# Hahn echo under Ornstein–Uhlenbeck frequency noise: notes between the lines

**The statement.** A qubit has angular frequency $\omega_0+\delta\omega(t)$. The noise $\delta\omega$ is Gaussian and stationary, with zero mean and covariance

$$\langle\delta\omega(t_1)\,\delta\omega(t_2)\rangle=s^2e^{-|t_1-t_2|/t_c}.$$

With a $\pi$ pulse at $t/2$ and readout at $t$, the coherence is

$$W(t)=\exp[-s^2t_c^2\,G(x)],\qquad G(x)=x-3+4e^{-x/2}-e^{-x},\qquad x=\frac{t}{t_c}.$$

For $x\ll1$ the exponent becomes $-s^2t^3/(12t_c)$.

**On the symbols.** The time $t$ is the whole evolution time. In terms of the pulse spacing $\tau=t/2$, the short-time exponent reads $-2s^2\tau^3/(3t_c)$. The quantity $s$ is an rms *angular* frequency, so an rms value quoted in hertz is multiplied by $2\pi$ first.

**On the word "coherence".** The noise is taken as purely longitudinal and classical, and the pulses as ideal and instantaneous. The $\pi$ pulse exchanges the two qubit states, so the phase collected afterwards counts with the opposite sign:

$$\varphi=\int_0^t y(t')\,\delta\omega(t')\,dt',\qquad y=\begin{cases}+1,&t'<t/2\\-1,&t'>t/2.\end{cases}$$

The constant $\omega_0$ drops out because $\int_0^t y\,dt'=0$. The coherence is the magnitude of the off-diagonal density-matrix element divided by its initial value, $W=|\langle e^{i\varphi}\rangle|$.

**On the traps behind the noise.** Consider a model Si/SiGe qubit coupled to $N$ independent, identical charge traps. Trap $j$ shifts the angular frequency by $v\xi_j$, where $\xi_j=\pm1$ flips at rate $\gamma$ in either direction. Its mean relaxes at the rate $2\gamma$, so $\langle\xi_j(t_1)\xi_j(t_2)\rangle=e^{-2\gamma|t_1-t_2|}$ in the stationary state. Independent traps add their covariances, which gives

$$s^2=Nv^2,\qquad t_c=\frac{1}{2\gamma}.$$

The factor 2 arises because one flip changes $\xi_j$ to $-\xi_j$, a change of $-2\xi_j$.

## First derivation: the variance of a Gaussian phase

**Why one variance is enough.** The phase is a linear functional of a Gaussian process, so it is a Gaussian variable. Its mean is zero, and therefore

$$\langle e^{i\varphi}\rangle=e^{-\langle\varphi^2\rangle/2}.$$

**How to avoid the absolute value.** Split the phase into $\varphi=A-B$, where $A$ and $B$ are the integrals of $\delta\omega$ over the first and second halves. Stationarity gives $\langle A^2\rangle=\langle B^2\rangle$, so

$$\tfrac12\langle\varphi^2\rangle=\langle A^2\rangle-\langle AB\rangle.$$

Within one half, the two orderings of the times contribute equally. With times measured in units of $t_c$,

$$\langle A^2\rangle=2s^2t_c^2\int_0^{x/2}\!dp\int_0^p\!dq\;e^{-(p-q)}
=2s^2t_c^2\int_0^{x/2}(1-e^{-p})\,dp.$$

The remaining integral gives

$$\langle A^2\rangle=2s^2t_c^2\left(\frac x2-1+e^{-x/2}\right).$$

Between the halves the later time is known, so the exponential factorises:

$$\langle AB\rangle=s^2t_c^2\int_{x/2}^{x}e^{-p}\,dp\int_0^{x/2}e^{q}\,dq
=s^2t_c^2\,(1-e^{-x/2})^2.$$

**Where the 3 and the 4 come from.** Subtraction yields

$$\tfrac12\langle\varphi^2\rangle
=s^2t_c^2\left[(x-2+2e^{-x/2})-(1-2e^{-x/2}+e^{-x})\right]
=s^2t_c^2\,G(x).$$

The constant $-3$ is $-2$ from the two halves and $-1$ from their correlation. The coefficient 4 is likewise $2+2$. This completes the first derivation.

**What the pulse has changed.** Without the pulse the phase is $A+B$, and the exponent is minus

$$\langle A^2\rangle+\langle AB\rangle=s^2t_c^2(x-1+e^{-x}).$$

This begins as $s^2t^2/2$. The echo reverses the sign of $\langle AB\rangle$. At order $x^2$, both $\langle A^2\rangle$ and $\langle AB\rangle$ equal $s^2t_c^2x^2/4$, so their difference has no quadratic term.

## Second derivation: follow one trap, then multiply

**What replaces the Gaussian average.** This route starts from the switching traps and uses neither a Gaussian phase nor a double time integral. Let $\varphi_1$ be the phase from one trap, and define

$$a=\langle e^{i\varphi_1}\rangle,\qquad b=\langle\xi e^{i\varphi_1}\rangle.$$

Between flips, $\dot\varphi_1=yv\xi$. Since $\xi^2=1$, the averages form a closed pair of equations. With $\kappa=2\gamma=1/t_c$,

$$\dot a=iyv\,b,\qquad \dot b=iyv\,a-\kappa b.$$

Equal initial occupation of the two trap states means $a(0)=1$ and $b(0)=0$.

**How to exponentiate the matrix.** For $y=\pm1$ the generator is $-\kappa/2$ times the unit matrix plus

$$K_\pm=\begin{pmatrix}\kappa/2&\pm iv\\ \pm iv&-\kappa/2\end{pmatrix},\qquad K_\pm^2=\mu^2\mathbf 1,\qquad \mu^2=\frac{\kappa^2}{4}-v^2.$$

Because $K_\pm^2$ is proportional to the unit matrix, the exponential series separates into even and odd parts. Over a time $\tau=t/2$ the propagator is

$$e^{-\kappa\tau/2}(C\,\mathbf 1+S\,K_\pm),\qquad C=\cosh\mu\tau,\qquad S=\frac{\sinh\mu\tau}{\mu}.$$

At the pulse,

$$a=e^{-\kappa\tau/2}\left(C+\frac{\kappa S}{2}\right),\qquad b=e^{-\kappa\tau/2}\,ivS.$$

The second propagator has $-iv$ off the diagonal. The one-trap coherence at time $t$ is therefore

$$w=e^{-\kappa\tau}\left[\left(C+\frac{\kappa S}{2}\right)^2+v^2S^2\right].$$

**The simplification.** Insert $C^2=1+\mu^2S^2$ and $\mu^2+\kappa^2/4+v^2=\kappa^2/2$. The bracket becomes $1+\kappa CS+\kappa^2S^2/2$. The double-argument formulas then give

$$w=e^{-\kappa t/2}\left[1+\frac{\kappa}{2\mu}\sinh\mu t+\frac{\kappa^2}{4\mu^2}(\cosh\mu t-1)\right].$$

For $v>\kappa/2$, put $\mu=i\nu$ with $\nu=\sqrt{v^2-\kappa^2/4}$. The same expression reads

$$w=e^{-\kappa t/2}\left[1+\frac{\kappa}{2\nu}\sin\nu t+\frac{\kappa^2}{4\nu^2}(1-\cos\nu t)\right].$$

**The weak-coupling expansion, term by term.** Let $\varepsilon=v^2t_c^2$ and $\theta=x/2$. Then

$$\frac{\kappa}{2\mu}=(1-4\varepsilon)^{-1/2}=1+2\varepsilon+O(\varepsilon^2),\qquad
\mu t=\theta(1-4\varepsilon)^{1/2}=\theta(1-2\varepsilon)+O(\varepsilon^2).$$

At $\varepsilon=0$ the bracket is $1+\sinh\theta+\cosh\theta-1=e^\theta$, so $w=1$. The coefficient of $\varepsilon$ in the bracket is

$$2\sinh\theta-2\theta\cosh\theta+4(\cosh\theta-1)-2\theta\sinh\theta.$$

The two terms containing $\theta$ as a factor combine to $-2\theta e^\theta$. Multiplication by $e^{-\theta}$ leaves

$$(1-e^{-2\theta})+2(1+e^{-2\theta})-4e^{-\theta}-2\theta
=3+e^{-x}-4e^{-x/2}-x=-G(x).$$

Hence $w=1-\varepsilon G(x)+O(\varepsilon^2)$. The expansion is legitimate because $\sinh(\mu t)/\mu$ and $(\cosh\mu t-1)/\mu^2$ are even in $\mu$ and have convergent power series in $\mu^2$.

**From one trap to many.** Independent traps multiply their averages, so the total coherence is $w^N$. Keep $s^2=Nv^2$, $t_c$ and $t$ fixed while $N\to\infty$. Then $\varepsilon=s^2t_c^2/N\to0$, and

$$N\ln w\;\longrightarrow\;-s^2t_c^2\,G(x).$$

This is the exponent found by the first route.

**Why the limit concerns the same noise.** By the multivariate central limit theorem, the values of the summed trap noise at any finite set of times become jointly Gaussian with the stated covariance. Replace the phase $\varphi$ by a Riemann sum $\varphi_n$. Since $|e^{i\varphi}-e^{i\varphi_n}|\le|\varphi-\varphi_n|$, the error in the average is at most $\sqrt{\langle(\varphi-\varphi_n)^2\rangle}$. This bound depends on the covariance alone, hence it is the same for every $N$, and it vanishes as the time grid is refined. The limit of $w^N$ is therefore the echo coherence of the Ornstein–Uhlenbeck process.

## Comments on the limits

**Why the first surviving power is cubic.** Differentiation gives a perfect square:

$$G'(x)=1-2e^{-x/2}+e^{-x}=(1-e^{-x/2})^2,\qquad G(0)=0.$$

Thus $G$ is positive and increasing for $x>0$. Near zero $G'\simeq x^2/4$, so $G\simeq x^3/12$ and

$$s^2t_c^2\,G\simeq\frac{s^2t^3}{12t_c}.$$

**What "$t\ll t_c$" secures.** For $z\ge0$, $z-z^2/2\le1-e^{-z}\le z$. It follows that $z^2-z^3\le(1-e^{-z})^2\le z^2$: for $z\le1$ by squaring, and for $z>1$ because the left side is negative. Setting $z=u/2$ and integrating over $u$ from 0 to $x$ gives

$$\frac{x^3}{12}\left(1-\frac{3x}{8}\right)\le G(x)\le\frac{x^3}{12}.$$

So $t\ll t_c$ makes the *relative* error of the exponent small. The coherence itself obeys

$$1\le\frac{W}{e^{-s^2t^3/(12t_c)}}\le\exp\left(\frac{s^2t^4}{32t_c^2}\right).$$

A small relative error of $W$ is secured by the further condition $s^2t^4\ll32t_c^2$.

**What the $-3$ does at long times.** For $t\gg t_c$ and $4s^2t_c^2e^{-t/(2t_c)}\ll1$ the exponentials in $G$ can be dropped, and

$$W\simeq e^{3s^2t_c^2}\,e^{-s^2t_ct}.$$

The prefactor exceeds 1, yet $W\le1$ holds at every time because $G\ge0$. The prefactor records the slow start of the decay.

The echo exponent starts along the cubic law, far below the exponent without the $\pi$ pulse, then bends away from the cubic and approaches the no-pulse curve at long times. The plot shows $-\ln W$ divided by $s^2t_c^2$ against $x=t/t_c$, so the same curves serve for every $s$ and $t_c$.

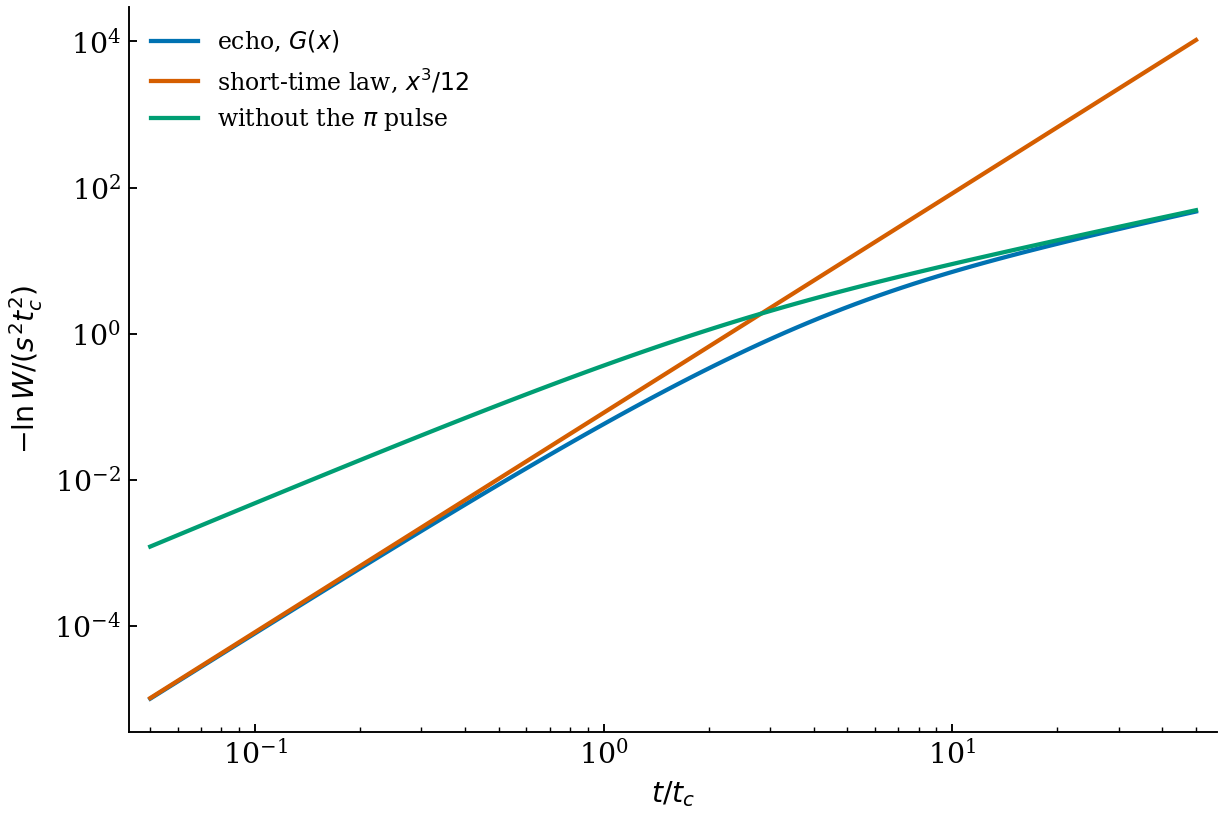

**Numbers for the model qubit.** Take $t_c=$ 1 ms and an assumed rms noise $s/2\pi=$ 20 kHz. Then $st_c=$ 126. Setting the cubic exponent to $-1$ gives

$$t_3=\left(\frac{12t_c}{s^2}\right)^{1/3},$$

which is 0.0913 ms. The full condition $s^2t_c^2G(t_e/t_c)=1$ gives $t_e=$ 0.0923 ms. The full time is the longer one, as the upper bound on $G$ requires. Without the $\pi$ pulse, the coherence of the same model falls to $1/e$ at 0.0113 ms. At $t=t_c$ the echo exponent is already $-$920, so in this model the $1/e$ decay is over before the long-time form applies.

**What "weak" means for a finite number of traps.** Write $\varphi_1=vX$ with $X=\int_0^t y\,\xi\,dt'$, so that $|X|\le t$. The symmetry $\xi\to-\xi$ gives $w=\langle\cos vX\rangle$. Comparing the coefficients of $v^2$ identifies $v^2\langle X^2\rangle/2$ with

$$g=v^2t_c^2\,G(x)=\frac{s^2t_c^2\,G(x)}{N}.$$

From $1-u^2/2\le\cos u\le1-u^2/2+u^4/24$ and $\langle X^4\rangle\le t^2\langle X^2\rangle$,

$$g\left(1-\frac{v^2t^2}{12}\right)\le1-w\le g.$$

For $g<1$, the inequalities $\delta\le-\ln(1-\delta)\le\delta/(1-\delta)$ with $\delta=1-w$ then give

$$s^2t_c^2\,G\left(1-\frac{v^2t^2}{12}\right)\le-N\ln w\le\frac{s^2t_c^2\,G}{1-g}.$$

The Gaussian exponent is thus accurate when $vt\ll1$ and $g\ll1$; for $t<t_c$ the stronger demand $vt_c\ll1$ is not needed.

For an assumed $N=$ 400 traps, $v/2\pi=$ 1 kHz. Here $vt_c=$ 6.28 is larger than 1, while $vt_e=$ 0.580 is smaller than 1. The trap formula gives $-N\ln w=$ 0.985 at $t_e$, where the Gaussian formula gives 1.

## What each route assumes

**Shared premises.** Both routes assume classical longitudinal noise unaffected by the qubit, ideal instantaneous pulses with the $\pi$ pulse at $t/2$, and stationary noise at the start of the evolution.

**The first route** assumes that $\delta\omega$ is Gaussian with zero mean and exponential covariance. It needs no picture of the noise source, and it holds for any value of $st_c$. A different covariance would enter through the same two averages, $\langle A^2\rangle$ and $\langle AB\rangle$.

**The second route** assumes independent two-state traps with equal couplings, equal flip rates in both directions and no memory between flips. It does not assume a Gaussian phase. The Gaussian exponent emerges when $N\to\infty$ at fixed $Nv^2$, and the one-trap formula retains the corrections at finite $N$.